# Thermal diffusion and the transport-limited growth rate of germanium from GeCl₄ in H₂

## Problem

Germanium grows on a hot wafer from GeCl₄ diluted in H₂ by the overall reaction

$$\mathrm{GeCl_4 + 2\,H_2 \rightarrow Ge + 4\,HCl}.$$

The precursor crosses a stagnant gas film of thickness $\delta$. The coordinate $z$ runs from the outer edge of the film ($z=0$, temperature $T_g$) to the wafer ($z=\delta$, temperature $T_s>T_g$). Fluxes count molecules per unit area and time and are positive toward the wafer. Use the following model.

1. The film is one-dimensional and in a steady state, with no net flow and no reaction in the gas. The gas is ideal, at uniform pressure $p$.
2. The temperature is linear in $z$.
3. The product $cD$ of the total number density $c$ and the diffusion coefficient $D$ is uniform, and so is the thermal diffusion factor $\alpha$.
4. The precursor is dilute. To first order in its mole fraction $x$, its flux is
$$J=-cD\left(\frac{dx}{dz}+\alpha\,x\,\frac{d\ln T}{dz}\right).$$
With this sign convention, $\alpha>0$ drives the heavy precursor toward the cold side.
5. Growth is transport-limited: $x=x_0$ at the outer edge and $x=0$ at the wafer. Each molecule that arrives adds one atom to the layer, and no atom is etched away.

The entries marked "assumed" are parameters of the model, so the numerical results are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Wafer temperature | $T_s$ | 750 °C | given |
| Gas temperature at the outer edge | $T_g$ | 400 K | given |
| Pressure | $p$ | 100 kPa | given |
| GeCl₄ mole fraction at the outer edge | $x_0$ | 0.001 | given |
| Film thickness | $\delta$ | 0.5 cm | assumed |
| Diffusion coefficient at $T_g$ | $D_g$ | 0.8 cm²/s | assumed |
| Thermal diffusion factor | $\alpha$ | 0.8 | assumed |
| Atom density of the solid layer | $n_s$ | 4.4 × 10²² cm⁻³ | assumed |

**(a)** Derive the factor $R$ by which thermal diffusion multiplies the flux, as a function of $\alpha$ and $t=T_s/T_g$.

**(b)** Show that $t^{-\alpha}<R<1$, and that $R$ falls when either $\alpha$ or $t$ rises.

**(c)** Calculate the growth rate without and with thermal diffusion.

**(d)** Find the mole-fraction profile. Split the flux into its ordinary and thermal parts at the outer edge, at mid-film and at the wafer.

**(e)** With $T_g$, $cD$, $\delta$, $x_0$ and $\alpha$ held fixed, find the apparent activation energy of growth and the rate after the wafer temperature is raised by 25 K.

**(f)** Suppose that a run at the original wafer temperature gives 3.5 nm/s. If all other data stand, what value of $\alpha$ does this reading imply?

## Solution

### (a) The reduction factor

In a steady state without gas-phase reaction, conservation of the precursor gives $dJ/dz=0$, so $J$ is a constant. Introduce

$$s=\frac{z}{\delta},\qquad \theta(s)=\frac{T}{T_g}=1+(t-1)s,\qquad J_0=\frac{cD\,x_0}{\delta}.$$

Here $J_0$ is the flux for $\alpha=0$, for which the profile is the straight line $x=x_0(1-s)$. The flux law becomes

$$\frac{dx}{ds}+\frac{\alpha}{\theta}\frac{d\theta}{ds}\,x=-x_0\frac{J}{J_0}. \tag{1}$$

This linear equation has the integrating factor $\theta^{\alpha}$. With $R=J/J_0$,

$$\frac{d}{ds}\left(x\,\theta^{\alpha}\right)=-x_0R\,\theta^{\alpha}.$$

Integrate from the outer edge, where $\theta=1$ and $x=x_0$, using $ds=d\theta/(t-1)$:

$$x\,\theta^{\alpha}=x_0\left[1-R\,\frac{\theta^{\alpha+1}-1}{(\alpha+1)(t-1)}\right]. \tag{2}$$

At the wafer $\theta=t$ and $x=0$, so the bracket vanishes there. Therefore

$$\boxed{J=R\,\frac{cD\,x_0}{\delta},\qquad R=\frac{(\alpha+1)(t-1)}{t^{\alpha+1}-1}} \tag{3}$$

under premises 1 to 5. The factor $R$ does not depend on $\delta$, $cD$ or $x_0$.

### (b) Bounds and trends

The integration in (a) shows that $1/R$ is the average of $\theta^{\alpha}$ over the film:

$$\frac{1}{R}=\int_0^1\left[1+(t-1)s\right]^{\alpha}ds. \tag{4}$$

For $t>1$ and $0<s<1$ we have $1<\theta<t$. With $\alpha>0$ the integrand lies between 1 and $t^{\alpha}$, and hence

$$t^{-\alpha}<R<1.$$

At each interior point the integrand increases with $\alpha$ and with $t$, so $R$ decreases with both. The two bounds merge as $\alpha\to0$ or $t\to1$, giving $R\to1$: a reduction requires both a nonzero thermal diffusion factor and a temperature difference.

### (c) Growth rates

The absolute wafer temperature is $T_s$ = (750 + 273.15) K = 1023.15 K, so

$t$ = 1023.15 K / 400 K = 2.558.

Since $cD$ is uniform, it can be evaluated at the outer edge. With $k_B$ = 1.381 × 10⁻²³ J/K, the ideal-gas law gives

$c_g=p/(k_BT_g)$ = 1.811 × 10¹⁹ cm⁻³,

$cD=c_gD_g$ = (1.811 × 10¹⁹ cm⁻³)(0.8 cm²/s) = 1.449 × 10¹⁹ cm⁻¹ s⁻¹.

The flux without thermal diffusion is

$J_0$ = (1.449 × 10¹⁹ cm⁻¹ s⁻¹)(0.001) / (0.5 cm) = 2.90 × 10¹⁶ cm⁻² s⁻¹.

Each deposited atom adds a volume $1/n_s$, so the growth rate is the flux divided by $n_s$:

$G_0=J_0/n_s$ = (2.90 × 10¹⁶ cm⁻² s⁻¹) / (4.4 × 10²² cm⁻³) = 6.58 × 10⁻⁷ cm/s = **6.58 nm/s**.

With $t^{\alpha+1}$ = 5.422, equation (3) gives

$R$ = (1.8 × 1.558) / 4.422 = **0.634**,

which lies between the bounds $t^{-\alpha}$ = 0.472 and 1. With thermal diffusion, then,

$J=RJ_0$ = 1.84 × 10¹⁶ cm⁻² s⁻¹ and $G=RG_0$ = **4.18 nm/s**.

Thermal diffusion lowers the growth rate of the model by 36.6 %.

### (d) Profile and parts of the flux

Inserting (3) into (2) gives

$$\frac{x}{x_0}=\theta^{-\alpha}\,\frac{t^{\alpha+1}-\theta^{\alpha+1}}{t^{\alpha+1}-1}. \tag{5}$$

Write $J=J_F+J_T$, where $J_F=-cD\,dx/dz$ is the ordinary (Fick) part and $J_T$ is the thermal part. Since $d\theta/ds=t-1$, equation (1) yields

$$\frac{J_T}{J_0}=-\frac{\alpha(t-1)}{\theta}\,\frac{x}{x_0},\qquad \frac{J_F}{J_0}=R-\frac{J_T}{J_0}.$$

| Position | $T$ (K) | $x/x_0$ for $\alpha=0$ | $x/x_0$ from (5) | $J_F/J_0$ | $J_T/J_0$ |
|---|---|---|---|---|---|
| Outer edge | 400 | 1 | 1 | 1.880 | -1.246 |
| Mid-film | 712 | 1/2 | 0.371 | 0.894 | -0.260 |
| Wafer | 1023 | 0 | 0 | 0.634 | 0 |

In each row the two parts add up to $R$. At the outer edge the profile is steeper than the straight line, and thermal diffusion opposes the inward Fick flux. At the wafer the thermal part vanishes because $x=0$. The reduction appears there as a smaller concentration gradient, $R$ times its value for $\alpha=0$.

### (e) Dependence on wafer temperature

Under the stated conditions $G_0$ is fixed, and $G$ depends on $T_s$ through $R$ alone. Logarithmic differentiation of (3) gives

$$S\equiv\frac{d\ln G}{d\ln T_s}=\frac{t}{t-1}-\frac{(\alpha+1)\,t^{\alpha+1}}{t^{\alpha+1}-1}. \tag{6}$$

Numerically, $S$ = 1.642 − 2.207 = -0.565. Define the apparent activation energy by the slope of an Arrhenius plot:

$$E_{\mathrm{app}}=-k_B\frac{d\ln G}{d(1/T_s)}=k_BT_s\,S.$$

Then

$E_{\mathrm{app}}$ = (88.2 meV)(-0.565) = **−49.8 meV**.

The negative sign agrees with (b). It comes from transport, since the model contains no activated step.

Raising the wafer temperature by 25 K makes $t$ = 2.620 and $R$ = 0.625. The rate becomes **4.12 nm/s**, a fall of 1.4 %.

### (f) Thermal diffusion factor from a rate

The reading requires

$R$ = (3.5 nm/s) / (6.58 nm/s) = 0.532.

By (b) and (3), $R$ decreases strictly from 1 toward 0 as $\alpha$ rises from 0 to infinity, so there is one solution. Two whole-number cases of (3) bracket it:

- For $\alpha=1$, $R=2/(t+1)$ = 0.562.
- For $\alpha=2$, $R=3/(t^2+t+1)$ = 0.297.

Solving (3) numerically between these limits gives $\alpha$ = **1.09**. This exceeds the assumed 0.8, as it must for a reading below the rate found in (c).

The thermal diffusion factor $\alpha$ is varied in the figure, which shows the growth rate $G=RG_0$ with $t$ = 2.558 and $G_0$ = 6.58 nm/s held fixed. The rate falls steadily from $G_0$ and stays between the bounds $t^{-\alpha}G_0$ and $G_0$ that follow from (b). It passes through 4.18 nm/s at the assumed $\alpha$ = 0.8 and crosses the reading of 3.5 nm/s just once, at $\alpha$ = 1.09.

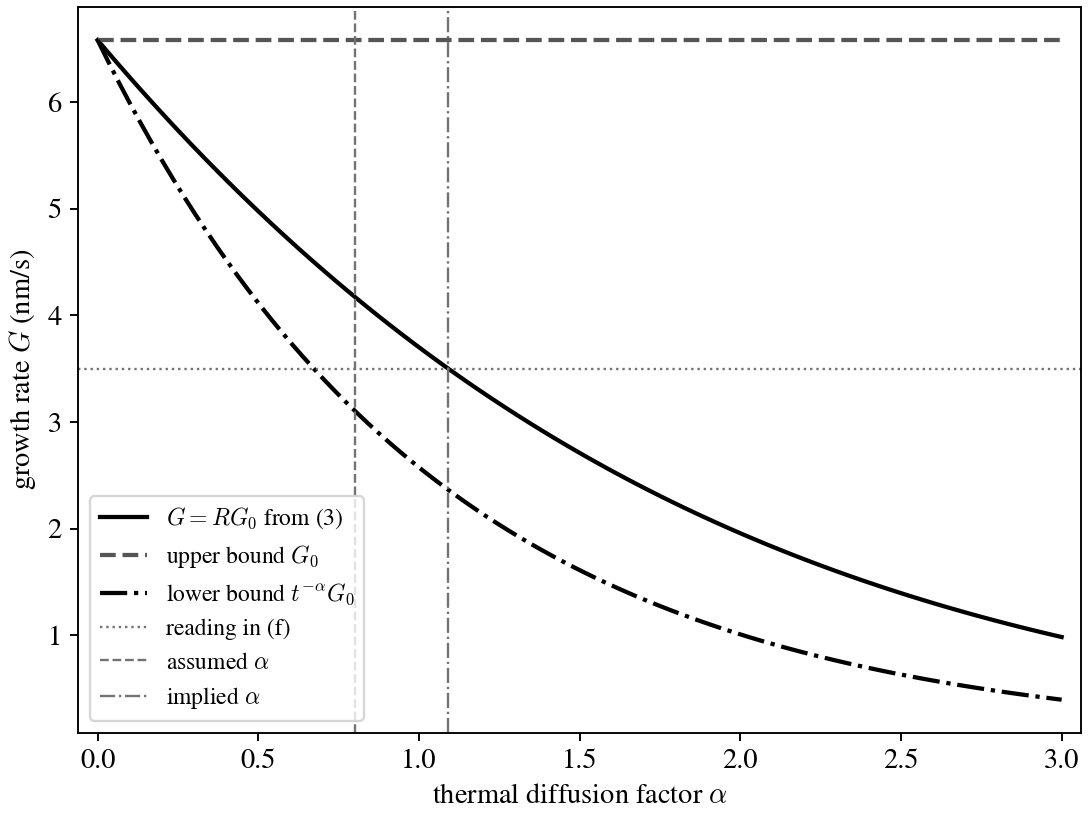

